\section{Premises and the directional modulus}

I take a homogeneous, linearly elastic cubic crystal and load it by a uniaxial stress $\sigma$ along a unit vector with direction cosines $l,m,n$ on the cube axes. Young's modulus $E$ is $\sigma$ divided by the longitudinal strain. The compliances $s_{ij}$ follow the Voigt convention with engineering shear strain. The stress components are $\sigma l^2$, $\sigma lm$ and so on. Projecting the strain back on the axis gives
\begin{equation}
\frac1E=s_{11}(l^4+m^4+n^4)+(2s_{12}+s_{44})J,\qquad J=l^2m^2+m^2n^2+n^2l^2 .
\end{equation}
Since $l^4+m^4+n^4=1-2J$,
\begin{equation}
\frac1E=s_{11}-2\left(s_{11}-s_{12}-\tfrac12 s_{44}\right)J .
\end{equation}

A direction in the (111) plane has $l+m+n=0$. Squaring this gives $lm+mn+nl=-\tfrac12$. Squaring again gives $J+2lmn(l+m+n)=\tfrac14$, so $J=\tfrac14$ for every direction in the plane, and
\begin{equation}
E_{\parallel}=\frac{4}{2s_{11}+2s_{12}+s_{44}} .
\end{equation}

My beam runs along $[111]$ in a wafer with surface $(1\bar10)$, a member of the $\{110\}$ family that contains this axis. Its cross-section is the (111) plane. Uniaxial loading across the width, along $[11\bar2]$, and through the thickness, along $[1\bar10]$, therefore meets the same modulus $E_\parallel$. Loading along the beam has $J=\tfrac13$ and a modulus $E_{111}$ of its own.

\section{Dimensional analysis}

I replace the compliances by three moduli, all positive for a stable crystal:
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\qquad \mu'=\frac{C_{11}-C_{12}}2,\qquad \mu=C_{44}.
\end{equation}
Inverting the cubic stiffness matrix gives $s_{11}+2s_{12}=1/(3B)$, $s_{11}-s_{12}=1/(2\mu')$ and $s_{44}=1/\mu$. Hence
\begin{equation}
\frac1E=\frac1{9B}+\frac{1-3J}{3\mu'}+\frac J\mu .
\end{equation}
The quantities $E,B,\mu',\mu$ share one dimension and $J$ has none, so four groups remain: $E/\mu$, $J$, $A=\mu/\mu'$ and $k=\mu/B$. They obey
\begin{equation}
\frac\mu E=\frac k9+a,\qquad a=\frac{A(1-3J)}3+J,\qquad 0\le J\le\tfrac13 .
\end{equation}
The beam axis has $a=\tfrac13$, so $\mu'$ drops out of $E_{111}$. Along a cube axis $J=0$, and $\mu$ drops out of $E_{100}$.

For silicon I use the compiled values of Oses (2018), $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$ GPa, listed without a temperature. They give $B=97.8$ GPa, $\mu'=50.9$ GPa, $A=1.56$ and $k=0.813$.

\begin{center}
\begin{tabular}{llll}
Direction & $J$ & $1/E$ & $E$ for Si (GPa)\\ \hline
$[001]$ & $0$ & $1/(9B)+1/(3\mu')$ & 130\\
any in (111) & $1/4$ & $1/(9B)+1/(12\mu')+1/(4\mu)$ & 169\\
$[111]$, beam & $1/3$ & $1/(9B)+1/(3\mu)$ & 188
\end{tabular}
\end{center}

\section{Small and large $k$}

I hold $A$ and $J$ fixed and expand:
\begin{equation}
E=\frac{\mu}{a}\left(1-\frac{k}{9a}+\dots\right)\ (k\to0),\qquad
E=9B\left(1-\frac{9a}{k}+\dots\right)\ (k\to\infty).
\end{equation}
Shear compliance controls the first regime and volume compliance the second. The two contributions are equal at $k=9a$. For the beam axis this is $k=3$; in the (111) plane it is $k=\tfrac34(A+3)$, which is 3.42 for silicon's $A$. Silicon lies on the shear side of both crossovers.

Along the beam the leading term $3\mu$ is 239 GPa, and the first correction lowers it to 174 GPa. The full value, 188 GPa, lies between them, so I keep the closed form.

\section{Small and large $A$}

Now I vary $\mu'$ at fixed $\mu$ and $B$. In the (111) plane
\begin{equation}
E_\parallel=\frac{36\mu}{9+4k}\left(1-\frac{A}{3+4k/3}+\dots\right)\ (A\to0),
\end{equation}
\begin{equation}
E_\parallel=12\mu'\left(1-\frac{3+4k/3}{A}+\dots\right)\ (A\to\infty).
\end{equation}
The crossover is at $A=3+4k/3$, which is 4.08 for silicon's $k$. Silicon's $A$ lies below it. The beam axis has no such crossover, because $E_{111}$ does not contain $\mu'$.

The contrast between the beam axis and its cross-section is linear in $A-1$ without further terms:
\begin{equation}
\frac{E_{111}}{E_\parallel}=1+\frac{3(A-1)}{4(3+k)} .
\end{equation}
At $A=1$ all directions agree. The ratio reaches 2 at $A=5+4k/3$. Silicon gives 1.11.

\section{Small and large $J$}

Near $[001]$ the leading correction is
\begin{equation}
E=E_{100}\left(1+\frac{3(A-1)}{A+k/3}J+\dots\right),
\end{equation}
with $J\simeq\theta^2$ at a small angle $\theta$ from $[001]$. For $A>1$ the correction would equal the leading term at $J=(A+k/3)/[3(A-1)]$. This exceeds $\tfrac13$, so no direction reaches that crossover.

For the other end of the range I measure the polar angle $\beta$ from $[111]$ and the azimuth $\varphi$ in (111) from $[2\bar1\bar1]$. A unit vector $\mathbf t$ in (111) has $\sum t_i=0$, $\sum t_i^2=1$, $\sum t_i^3=\cos3\varphi/\sqrt6$ and $\sum t_i^4=\tfrac12$. Inserting $\cos\beta/\sqrt3+t_i\sin\beta$ for the direction cosines in $J=(1-l^4-m^4-n^4)/2$ yields
\begin{equation}
J=\frac13-\frac23\sin^2\beta+\frac7{12}\sin^4\beta-\frac{\sqrt2}3\sin^3\beta\cos\beta\cos3\varphi .
\end{equation}

\paragraph{Misaligned beam.} For small $\beta$,
\begin{equation}
\frac{E}{E_{111}}=1-\frac{6(A-1)}{3+k}\beta^2+O(\beta^3).
\end{equation}
The azimuth enters at third order. In the wafer plane $\cos3\varphi=+1$ towards $[001]$ and $-1$ towards $[110]$, and the cubic term of $J$ is $\beta/\sqrt2$ times the quadratic one. For a misalignment of $2^\circ$ the full formula lowers silicon's modulus by 0.110\% towards $[001]$ and by 0.105\% towards $[110]$.

\paragraph{Direction leaving (111).} Lifting a direction out of the plane by $\varepsilon=\pi/2-\beta$ gives
\begin{equation}
J=\frac14-\frac{\sqrt2}3\,\varepsilon\cos3\varphi-\frac{\varepsilon^2}2+\dots,
\end{equation}
\begin{equation}
\frac{E}{E_\parallel}=1-\frac{4\sqrt2\,(A-1)}{3+A+4k/3}\,\varepsilon\cos3\varphi+O(\varepsilon^2).
\end{equation}
The isotropy is thus lost at first order. The linear and quadratic terms of $J$ are equal in size at $|\varepsilon|=(2\sqrt2/3)|\cos3\varphi|$, so the quadratic term leads close to the azimuths where $\cos3\varphi=0$. For silicon and $\varepsilon=2^\circ$ the linear amplitude is 1.97\%, larger than either change found for the misaligned beam.

\paragraph{Crossover in the wafer.} With $\theta$ measured from $[001]$ in the $(1\bar10)$ surface,
\begin{equation}
J=\frac13-\frac34\left(\sin^2\theta-\frac23\right)^2 .
\end{equation}
Setting $J=\tfrac14$ gives $\sin^2\theta=\tfrac13$ or $1$, the directions $[112]$ and $[110]$. They lie 19.5$^\circ$ and 35.3$^\circ$ from the beam axis. Between them $J>\tfrac14$, and silicon, with $A>1$, is stiffer there than $E_\parallel$.

The plot below shows silicon's $E$ against $\theta$ in the wafer surface, with the elastic constants fixed at the compiled values and $E_\parallel$ as a horizontal line. The modulus rises from 130 GPa along $[001]$, crosses $E_\parallel$ at $[112]$, peaks at 188 GPa along the beam axis and returns to $E_\parallel$ at $[110]$.

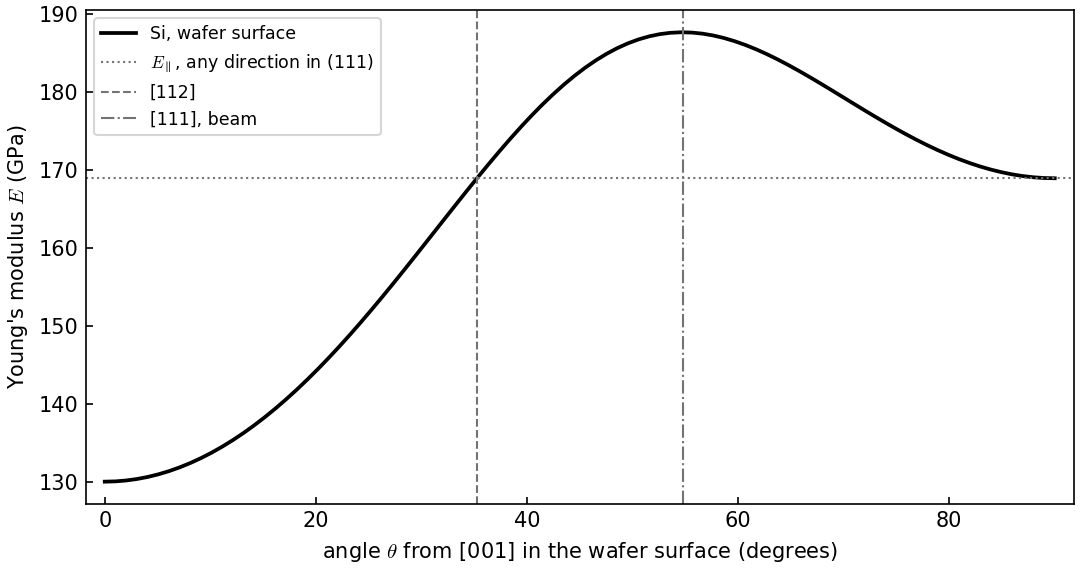

\section{Scaling of the beam stiffness}

I clamp one end of a uniform rectangular beam of length $L$, width $w$ and thickness $t$, and load the free tip by a force $F$ along the thickness. I keep small deflections and bending strain alone, with uniaxial stress in each fibre. The second moment of area is $wt^3/12$. The tip deflection is $\delta=\int_0^L 12F(L-x)^2/(Ewt^3)\,dx$, so
\begin{equation}
\frac F\delta=\frac{Ew}4\left(\frac tL\right)^3 .
\end{equation}
At fixed $L/t$ the stiffness scales as $Ew$. For $w=800$ nm and $L/t=50$, the silicon beam along $[111]$ has $F/\delta=0.300$ N/m. At fixed dimensions the relative change of stiffness with misalignment equals that of $E$.